# Tone duality of spacer patterning errors

**Lecturer:** Take parallel mandrels, all of width $m$, with centres at $x = 0, \pm P, \pm 2P, \dots$ along the axis across the lines. Each mandrel carries a spacer on its left sidewall and one on its right sidewall, both of thickness $s$. Sidewalls are vertical, so one coordinate per edge suffices. I require $m>0$, $s>0$ and $m+2s<P$, so that spacers from neighbouring mandrels leave a gap open between them. The width of that gap is

$$g = P - m - 2s .$$

**Student:** And what do the two tones mean in these terms?

**Lecturer:** They are two ways of reading the same edges. In the spacer-is-line tone, the final lines lie where the spacers stood. In the spacer-is-trench tone, the spacers mark the trenches, and the final lines lie where the mandrels and the gaps were. For now every edge is transferred downward without a sideways shift.

## Positions and widths in the two tones

**Student:** Start with spacer-is-line. Where are the lines?

**Lecturer:** The mandrel at the origin ends at $\pm m/2$. Its right spacer covers $m/2 < x < m/2+s$, and its left spacer covers the mirror image. The midpoints are

$$x_{\text{right}} = \frac{m+s}{2}, \qquad x_{\text{left}} = -\frac{m+s}{2}.$$

Every line has width $s$. From the left spacer to the right spacer of one mandrel the centres are $m+s$ apart. The next line to the right is the left spacer of the next mandrel, centred at $P-(m+s)/2$. Its distance from the right spacer is

$$P-\frac{m+s}{2}-\frac{m+s}{2} = P-m-s .$$

So the widths are all equal, and the centre distances alternate between $m+s$ and $P-m-s$.

**Student:** Now the other tone. If the spacers have unequal distances, why don't the lines between them have unequal distances too?

**Lecturer:** Compute the midpoints. One line occupies the mandrel site, $-m/2<x<m/2$, with width $m$ and centre $0$. The next occupies the gap,

$$\frac m2+s \;<\; x \;<\; P-\frac m2-s ,$$

with width $g=P-m-2s$. Its centre is half the sum of its edges:

$$\frac12\left[\left(\frac m2+s\right)+\left(P-\frac m2-s\right)\right]=\frac P2 .$$

Both $m$ and $s$ cancel. The following mandrel line sits at $P$, again $P/2$ further on. The widths alternate between $m$ and $P-m-2s$, while the centres stay exactly $P/2$ apart.

**Student:** Even if the spacer came out too thick everywhere?

**Lecturer:** Yes, under these premises. A thicker spacer moves the left edge of the gap to the right and its right edge to the left by the same amount. The gap line shrinks about a fixed centre. The same holds for a wider mandrel.

## One number for both errors

**Student:** So one tone has a placement error and the other a width error. Are those two separate errors that happen to come from one process?

**Lecturer:** They are the same length. Subtract the two centre distances in the spacer-is-line tone:

$$(m+s)-(P-m-s)=2(m+s)-P .$$

Now subtract the two widths in the spacer-is-trench tone:

$$m-(P-m-2s)=2(m+s)-P .$$

Call this common quantity

$$D = 2(m+s)-P .$$

It is the difference between alternate centre distances in one tone and the difference between alternate widths in the other.

**Student:** The algebra agrees, but is there a reason behind it?

**Lecturer:** The distance between neighbouring line centres equals the space between the lines plus half of each line's width. In a pattern with two lines per period, both centre distances contain the same two half-widths. They drop out of the difference:

$$\text{difference of centre distances}=\text{difference of spaces}.$$

Changing the tone turns spaces into lines. The difference of spaces in the first tone is therefore the difference of line widths in the second.

**Student:** That argument never used equal spacers.

**Lecturer:** It didn't, so it gives a more general statement. Let the left spacer of every mandrel have thickness $s_L$ and the right one $s_R$. The gap is then $g=P-m-s_L-s_R$, which I again take as positive. For a pattern whose lines alternate as $A, B, A, B,\dots$ from left to right, define

$$W=w_A-w_B,\qquad Q=d_{AB}-d_{BA}.$$

Here $w$ is a width, $d_{AB}$ is the centre distance from an $A$ to the next $B$ on its right, and $d_{BA}$ is the distance from that $B$ to the next $A$. Thus $W$ measures width imbalance and $Q$ placement imbalance.

For spacer-is-line, let $A$ be the left spacer of a mandrel and $B$ its right spacer. The space from $A$ to $B$ is $m$, and the space from $B$ to the next $A$ is $g$. Hence

$$d_{AB}=m+\frac{s_L+s_R}{2},\qquad d_{BA}=g+\frac{s_L+s_R}{2},$$

$$W_{\text{line}}=s_L-s_R,\qquad Q_{\text{line}}=m-g .$$

For spacer-is-trench, let $A$ be the mandrel line and $B$ the gap line. The space from $A$ to $B$ is the right spacer, and the space from $B$ to the next $A$ is the left spacer of the next mandrel. Hence

$$d_{AB}=s_R+\frac{m+g}{2},\qquad d_{BA}=s_L+\frac{m+g}{2},$$

$$W_{\text{trench}}=m-g,\qquad Q_{\text{trench}}=s_R-s_L .$$

Comparing the two pairs gives the tone duality:

$$\boxed{W_{\text{trench}}=Q_{\text{line}},\qquad Q_{\text{trench}}=-W_{\text{line}}}$$

**Student:** Would other labels remove the minus sign?

**Lecturer:** No, they decide which of the two relations carries it. Exchanging the names $A$ and $B$ within one pattern reverses the signs of both its $W$ and its $Q$. If I do that in one tone, the minus sign moves from the second relation to the first. If I do it in both, the minus sign stays in the second. The magnitudes don't depend on the labels: the width imbalance of one tone is the placement imbalance of the other, and conversely.

With $s_L=s_R=s$, we recover $W_{\text{line}}=Q_{\text{trench}}=0$ and $Q_{\text{line}}=W_{\text{trench}}=D$.

## What the equal centre distances rest on

**Student:** Then "exactly $P/2$" depends on the left and right spacers being equal.

**Lecturer:** It does. For unequal spacers, the gap line runs from $m/2+s_R$ to $P-m/2-s_L$. Its centre is

$$\frac P2+\frac{s_R-s_L}{2}.$$

The two centre distances become $P/2+(s_R-s_L)/2$ and $P/2-(s_R-s_L)/2$. Their difference is $s_R-s_L$, as the duality requires.

**Student:** What if the spacers are equal, but one mandrel is wider than its neighbour?

**Lecturer:** Put a mandrel of width $m_1$ at $0$ and one of width $m_2$ at $P$. The gap line between them has edges $m_1/2+s$ and $P-m_2/2-s$, so its centre is

$$\frac12\left[\frac{m_1}{2}+s+P-\frac{m_2}{2}-s\right]=\frac P2+\frac{m_1-m_2}{4}.$$

The wider mandrel pushes the centre of the gap line away from itself. A width error shared by all mandrels cancels here, while a difference between neighbours does not. The result for equal centre distances therefore uses three premises: evenly spaced mandrel centres, equal mandrel widths and equal spacers.

**Student:** And if the final etch widens or trims the lines?

**Lecturer:** Let it move both edges of every line outward by the same length $b$, with $b<0$ for trimming, and let all lines and spaces keep positive widths. Each width changes by $2b$, and each centre stays where it was. In $W$ the two changes cancel, and $Q$ contains centres alone. Neither imbalance changes. The duality therefore survives even if the two tones have different values of $b$.

## How process errors enter

**Student:** Suppose I aim for evenly spaced lines and miss both the mandrel width and the spacer thickness. Which line gets which error?

**Lecturer:** Return to equal spacers and $b=0$. Choose target values with $m_0+s_0=P/2$, which makes $D=0$. Then write $m=m_0+\delta m$ and $s=s_0+\delta s$, with $P$ fixed. Substitution gives the deviations from target:

| Quantity | Spacer-is-line | Spacer-is-trench |
|---|---|---|
| First width | $\delta s$ | $\delta m$ |
| Second width | $\delta s$ | $-\delta m-2\,\delta s$ |
| First centre distance | $\delta m+\delta s$ | $0$ |
| Second centre distance | $-\delta m-\delta s$ | $0$ |

In both tones the imbalance is

$$D=2(\delta m+\delta s).$$

**Student:** Then a narrow mandrel can compensate for a thick spacer?

**Lecturer:** It can compensate for the imbalance. Setting $\delta m=-\delta s$ gives $D=0$. The common line width still misses its target: by $\delta s$ in the spacer-is-line tone, and by $-\delta s$ in the spacer-is-trench tone. Balancing the lines and setting their width are two conditions, and $m$ and $s$ together can meet both.

## Does one tone hide the error?

**Student:** I would still pick spacer-is-trench. Its centres are perfect, so hasn't the error at the mandrel period gone?

**Lecturer:** Test that with a Fourier coefficient. Let $f(x)=1$ on a line and $0$ elsewhere. For equal spacers both patterns are even about the mandrel centre, so the component with period $P$ is described by

$$c_1=\frac1P\int_{\text{one period}} f(x)\cos\frac{2\pi x}{P}\,dx .$$

A pattern that repeats after $P/2$ has $c_1=0$, because shifting $x$ by $P/2$ reverses the sign of the cosine.

In the spacer-is-line tone, the two spacers of one mandrel contribute equally:

$$c_1^{\text{line}}=\frac2P\int_{m/2}^{m/2+s}\cos\frac{2\pi x}{P}\,dx
=\frac1\pi\left[\sin\frac{\pi(m+2s)}{P}-\sin\frac{\pi m}{P}\right].$$

The identity $\sin a-\sin b=2\cos\frac{a+b}{2}\sin\frac{a-b}{2}$ turns this into

$$c_1^{\text{line}}=\frac2\pi\sin\frac{\pi s}{P}\cos\frac{\pi(m+s)}{P}.$$

From the definition of $D$, $m+s=(P+D)/2$. Since $\cos(\pi/2+\theta)=-\sin\theta$,

$$c_1^{\text{line}}=-\frac2\pi\sin\frac{\pi s}{P}\,\sin\frac{\pi D}{2P}.$$

**Student:** And the other tone needs a new integral?

**Lecturer:** No. Its pattern is $1-f(x)$, because each point of a period belongs to a line in one tone and to a space in the other, apart from the edges, which have zero length. The constant $1$ contributes nothing, since the cosine integrates to zero over a full period. Therefore

$$c_1^{\text{trench}}=-c_1^{\text{line}} .$$

The component at the mandrel period has the same magnitude in both tones. Changing the tone transfers the imbalance from positions to widths and leaves this component equally strong.

**Student:** Could it vanish by accident while $D$ is nonzero?

**Lecturer:** Not within the premises. From $m+2s<P$ we have $0<s<P/2$, so $\sin(\pi s/P)>0$. From $0<m+s<P$ we have $-P<D<P$, so the argument $\pi D/(2P)$ lies strictly between $-\pi/2$ and $\pi/2$. In that range the sine vanishes at $D=0$ alone. Thus $c_1=0$ holds if and only if

$$m+s=\frac P2 .$$

One condition balances both tones.

## Silicon fins at 48 nm pitch

**Student:** Put numbers on it, for silicon fins defined by SiN spacers.

**Lecturer:** Let the mean fin pitch be 48 nm. There are two fins per mandrel period, so $P$ is 96 nm. For this exercise take a mandrel width of 38 nm and a SiN spacer thickness of 12 nm on both sidewalls, with edges transferred into the silicon without a sideways shift. The gap between facing spacers is 34 nm wide.

The same spacers give these fins in the two tones:

| Quantity | Spacer-is-line | Spacer-is-trench |
|---|---|---|
| Fin widths (nm) | 12 and 12 | 38 and 34 |
| Centre distances (nm) | 50 and 46 | 48 and 48 |
| Width imbalance $W$ (nm) | 0 | 4 |
| Placement imbalance $Q$ (nm) | 4 | 0 |

**Student:** So the 4 nm moves from the last row to the row above it.

**Lecturer:** Yes, and the magnitude of $c_1$ is 0.0159 in both columns. To balance the fins at this spacer thickness, set the mandrel width to $P/2-s$, which is 36 nm. The spacer-is-line fins then keep their width of 12 nm and stand 48 nm apart. The spacer-is-trench fins also stand 48 nm apart, and all of them are 36 nm wide.

The plot below shows the two centre distances of the spacer-is-line fins and the two widths of the spacer-is-trench fins against the mandrel width, with $P$ held at 96 nm and $s$ at 12 nm. At each mandrel width the two distances differ by as much as the two widths do. Both differences vanish together at $m=$ 36 nm, where the distances meet each other and the widths meet each other.

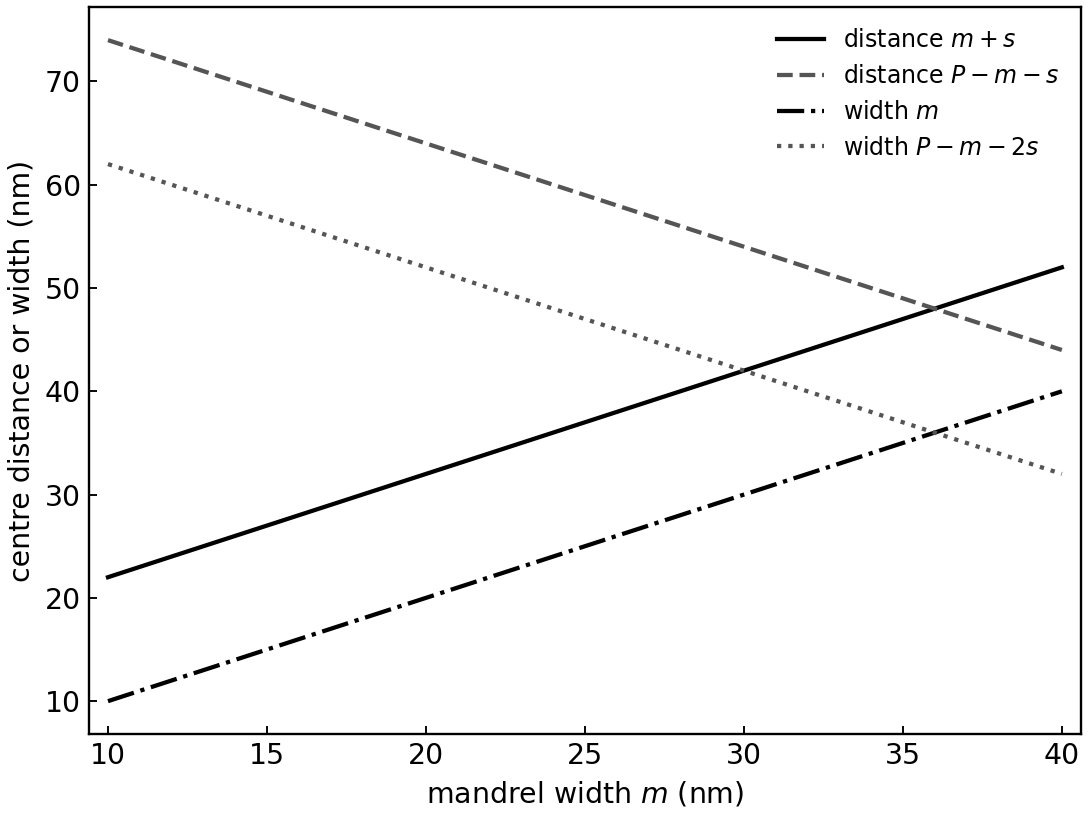

